Appendix: Resistance of the circular transmission-line structure

A.1 Premises and conventions

A conducting semiconductor layer lies on an insulating base. A metal disc covers the region r < a, where r is the distance from the centre. A concentric metal ring covers b < r < c. The layer is bare in the gap a < r < b and ends together with the ring at r = c. The outer contact is called wide in the limit c → ∞. The derivation rests on five premises.

(P1) The layer is a two-dimensional ohmic sheet. It has one potential V at each point of its plane, with no variation across its thickness. V is the electrochemical potential of the carriers divided by their charge, so that metal and layer have the same potential in equilibrium.

(P2) The sheet resistance Rs is isotropic and has the same constant value under the disc, in the gap and under the ring.

(P3) Each metal is a perfect conductor and hence an equipotential. The disc is held at the potential U and the ring at zero.

(P4) The interface is linear and uniform. The current per unit area that passes from a metal at the potential Vm into the layer is j = (Vm − V)/ρc. The specific contact resistivity ρc is positive and is the same for both contacts and both directions of flow.

(P5) The state is steady and rotationally symmetric. No current crosses the base, the bare surface or the edge r = c, and the layer contains no point or line sources.

The terminal current I enters through the disc and leaves through the ring, and the resistance sought is R = U/I. The symbol i(r) denotes the total current in the layer through the circle of radius r, counted positive outward. The interface current density j is counted positive from metal to layer.

The symbols I₀, I₁, K₀ and K₁ denote the modified Bessel functions, which are positive for positive argument. A prime denotes the derivative with respect to the argument. We use the standard relations

I₀′ = I₁,  (xI₁)′ = xI₀,  K₀′ = −K₁,  (xK₁)′ = −xK₀,  (1)

and the Wronskian relation

I₀(x)K₁(x) + I₁(x)K₀(x) = 1/x.  (2)

As x → 0, I₀ → 1, I₁ → 0 and xK₁ → 1. As x → ∞, both I₀ and I₁ behave as exp(x)/√(2πx), and both K₀ and K₁ as √(π/(2x)) exp(−x), each multiplied by an asymptotic series in 1/x that starts with 1.

A.2 The transmission-line equation

By (P1) and (P2), the radial current per unit length of a circle is −(1/Rs) dV/dr. Multiplication by the circumference gives

i(r) = −(2πr/Rs) dV/dr.  (3)

Under a metal, the annulus between r and r + dr receives the current 2πr j dr through the interface. In the steady state no charge accumulates, so the outward current grows by this amount. With (P4),

di/dr = 2πr (Vm − V)/ρc.  (4)

Introduce the voltage across the interface, u = Vm − V. Since Vm is constant on each contact by (P3), du/dr = −dV/dr. Inserting (3) into (4) and dividing by 2πr/Rs yields

(1/r) d/dr (r du/dr) = (Rs/ρc) u.  (5)

The coefficient on the right is an inverse squared length. It defines the transfer length

LT = √(ρc/Rs).  (6)

We measure radii in this unit and write x = r/LT, α = a/LT, β = b/LT and γ = c/LT. Equation (5) becomes

d²u/dx² + (1/x) du/dx − u = 0.  (7)

This is the modified Bessel equation of order zero. By (1), both I₀(x) and K₀(x) satisfy it, and by (2) they are linearly independent. The general solution under either contact is therefore a linear combination of the two.

Two matching conditions join the regions at r = a and r = b. The current i is continuous, because (P5) excludes a line source at a contact edge. The potential V is continuous, because by (3) a finite current implies a finite gradient. In the gap no current enters the layer, so i is constant there and equals the whole current delivered by the disc:

i(r) = I for a ≤ r ≤ b.  (8)

A.3 The inner disc

Under the disc, u = U − V = A I₀(x) + C K₀(x), with constants A and C. Equations (3) and (1) give

i = (2π/Rs) x du/dx = (2π/Rs) [A x I₁(x) − C x K₁(x)].

As x → 0 this tends to −2πC/Rs, which would be a point source at the centre. Premise (P5) thus requires C = 0. The condition i = I at x = α then fixes

A = I Rs/[2πα I₁(α)].

The interface voltage and the current under the disc are consequently

u(r) = (I Rs/2π) I₀(x)/[α I₁(α)],  i(r) = I x I₁(x)/[α I₁(α)].  (9)

The resistance of the inner contact is defined as the potential drop from the disc to the layer at the rim, divided by the current. Setting x = α in (9) gives

R_in = [U − V(a)]/I = (Rs/2π) I₀(α)/[α I₁(α)].  (10)

Equation (9) also describes the current crowding. The interface current density j = u/ρc is proportional to I₀(x), which increases with x because I₀′ = I₁ > 0. The density is therefore greatest at the rim, and the ratio of rim to centre is

j(a)/j(0) = I₀(α).  (11)

A.4 The gap

In the gap, (3) and (8) give dV/dr = −I Rs/(2πr). Integration from a to b yields

R_gap = [V(a) − V(b)]/I = (Rs/2π) ln(b/a).  (12)

A.5 The outer contact

Under the ring Vm = 0, so V = −u, and V itself obeys (7). The condition that no current crosses the edge is dV/dx = 0 at x = γ. By (1), the combinations of K₀ and I₀ that meet it are

V = B [K₀(x) + q I₀(x)],  q = K₁(γ)/I₁(γ),

with a constant B. The current follows from (3):

i = (2π/Rs) B x [K₁(x) − q I₁(x)].

Because K₁ decreases and I₁ increases with x, the ratio K₁/I₁ exceeds q for x < γ. The bracket is thus positive at x = β, and the condition i = I there can be solved for B:

B = (I Rs/2π)/(β [K₁(β) − q I₁(β)]).

The resistance of the ring is the potential of the layer at the ring's inner edge divided by the current:

R_out(c) = V(b)/I = (Rs/2π) [K₀(β) + q I₀(β)]/(β [K₁(β) − q I₁(β)]).  (13)

For large γ, the asymptotic forms give q ≈ π exp(−2γ), which tends to zero. The wide contact therefore has

R_out = (Rs/2π) K₀(β)/[β K₁(β)],  (14)

and the current remaining in the layer beneath it is i(r) = I x K₁(x)/[β K₁(β)].

The effect of a finite width is obtained by subtracting (14) from (13). Over the common denominator, the products K₀K₁ cancel and the numerator becomes q(I₀K₁ + I₁K₀), which equals q/β by (2). Hence

ΔR = R_out(c) − R_out = (Rs/2π) q/(β² K₁(β) [K₁(β) − q I₁(β)]).  (15)

This excess is positive. For β ≫ 1, the asymptotic forms reduce it to ΔR/R_out ≈ 2/[exp(2w) − 1], where w = (c − b)/LT. In that regime the ring acts as a wide contact when its width is large compared with LT.

A.6 The total resistance

Since V is continuous, the applied voltage is the sum of the three drops:

U = [U − V(a)] + [V(a) − V(b)] + V(b).

Dividing by I, inserting (10), (12) and (14), and restoring the radii gives

R = (Rs/2π) [ ln(b/a) + (LT/a) I₀(a/LT)/I₁(a/LT) + (LT/b) K₀(b/LT)/K₁(b/LT) ].  (16)

Under (P1) to (P5), this is the resistance for a wide outer contact, for any radii 0 < a < b and any positive LT. For a ring that ends at r = c, the term ΔR of (15) is added.

A.7 Limiting forms

Write f = I₀/I₁ and g = K₀/K₁. From (1), I₁′ = I₀ − I₁/x and K₁′ = −K₀ − K₁/x, so the quotient rule gives

f′ = 1 − f² + f/x,  g′ = g² − 1 + g/x.  (17)

For large x, insert the series f = 1 + f₁/x + f₂/x² + … into the first equation. The terms in 1/x require 1 − 2f₁ = 0. The terms in 1/x² require −f₁ = f₁ − f₁² − 2f₂. Thus f₁ = 1/2 and f₂ = 3/8. The corresponding conditions for g are 1 + 2g₁ = 0 and −g₁ = g₁ + g₁² + 2g₂, so that g₁ = −1/2 and g₂ = 3/8. For LT ≪ a, equation (16) therefore expands as

R = (Rs/2π) [ ln(b/a) + LT (1/a + 1/b) + (LT²/2)(1/a² − 1/b²) + (3LT³/8)(1/a³ + 1/b³) + … ].  (18)

Truncation after the term linear in LT defines the first-order form

R₁ = (Rs/2π) [ ln(b/a) + LT (1/a + 1/b) ].  (19)

If the radii grow at fixed gap width s = b − a and fixed LT, then a ln(b/a) → s and a/b → 1. It follows that 2πaR → Rs(s + 2LT). In this limit the structure has the resistance of a straight strip of width 2πa, lengthened by one transfer length at each contact.

In the opposite limit a ≪ LT, the power series I₀ = 1 + x²/4 + … and I₁ = (x/2)(1 + x²/8 + …) give f = 2/x + x/4 + …. With Rs LT² = ρc, equation (10) becomes

R_in = ρc/(πa²) + Rs/(8π) + …,  (20)

where the omitted terms vanish as α → 0. The first term is the resistance of an interface of area πa² that carries a uniform current, in agreement with j(a)/j(0) → 1 in (11).

A.8 Dependence on the contact resistivity

The contact terms in (16) are f(α)/α and g(β)/β. Equation (17) gives

(f/x)′ = (1 − f²)/x,  (g/x)′ = (g² − 1)/x.

At fixed Rs and fixed radii, α and β are proportional to 1/√ρc. Hence ρc ∂α/∂ρc = −α/2, and likewise for β. The chain rule yields

ρc ∂R/∂ρc = (Rs/4π) [f(α)² − g(β)²].  (21)

The standard integral representations fix the sign. The difference I₀ − I₁ is the integral of (1 − cos θ) exp(x cos θ)/π over θ from 0 to π. The difference K₁ − K₀ is the integral of (cosh t − 1) exp(−x cosh t) over t from 0 to ∞. Neither integrand is negative and neither vanishes identically, so f > 1 > g > 0 and (21) is positive.

The resistance thus rises strictly with ρc. It tends to R_gap as ρc → 0 by (18), and it grows without bound as ρc → ∞ by (20). For known Rs and radii, each value of R above R_gap therefore determines a unique ρc through (16).

A.9 Numerical illustration: NiGe on p-type germanium

Consider a model of NiGe contacts on a p-type germanium layer, with the NiGe treated as the perfect metal of (P3). We assume a sheet resistance of 100 Ω per square, both under the NiGe and in the gap, and a contact resistivity of 5 × 10⁻⁷ Ω cm². Both are assumed parameters, so the results below belong to the model and are not data for the materials. The radii are a = 2 µm and b = 3 µm.

Equation (6) gives LT = 0.707 µm, so that α = 2.83 and β = 4.24. The Bessel ratios are f(α) = 1.256 and g(β) = 0.8992. For a wide outer contact, (10), (12) and (14) give

R_in = 7.07 Ω,
R_gap = 6.45 Ω,
R_out = 3.37 Ω,

and the total (16) is R = 16.89 Ω. Ending the ring at c = 6 µm would add 0.0014 Ω by (15), which is less than one part in a thousand of the total.

By (11), the current density at the rim of the disc is 4.25 times that at its centre. By (9), the fraction of the current that enters the layer within one transfer length of the rim is 1 − (α − 1)I₁(α − 1)/[α I₁(α)], or 74 percent. The logarithmic sensitivity that follows from (21) is ∂ ln R/∂ ln ρc = 0.362. To first order and at fixed Rs, an error of 1 percent in R thus becomes an error of 2.8 percent in ρc.

The first-order form (19) gives R₁ = 15.83 Ω, which is 6.3 percent below R. If the resistance R of this structure is instead equated to (19) and the equation is solved for the transfer length, the result is 0.787 µm. The corresponding contact resistivity is 6.19 × 10⁻⁷ Ω cm², which is 24 percent above the assumed value. Solving (16) with the same R returns the assumed value, 5 × 10⁻⁷ Ω cm².

The first-order form (19) falls ever further below the full resistance (16) as ρc grows, whereas at small ρc the two curves merge and descend toward R_gap. Both are plotted against ρc for a wide outer contact, with Rs = 100 Ω per square, a = 2 µm and b = 3 µm held fixed. The horizontal line at R = 16.89 Ω meets (16) at the assumed contact resistivity and (19) at the larger value 6.19 × 10⁻⁷ Ω cm²; because the curves rise slowly there, a small difference in resistance becomes a much larger relative error in ρc.

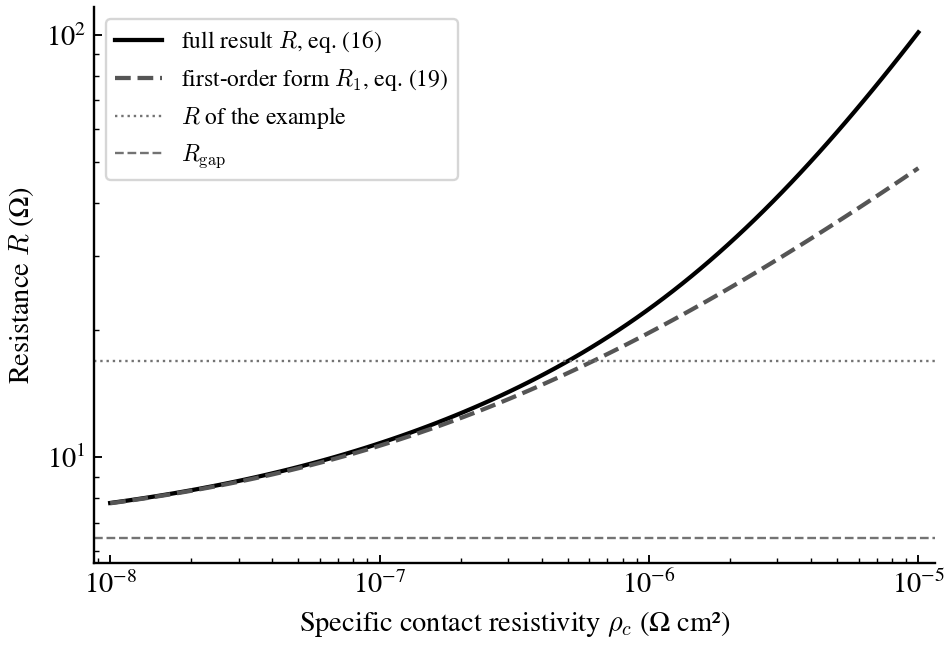

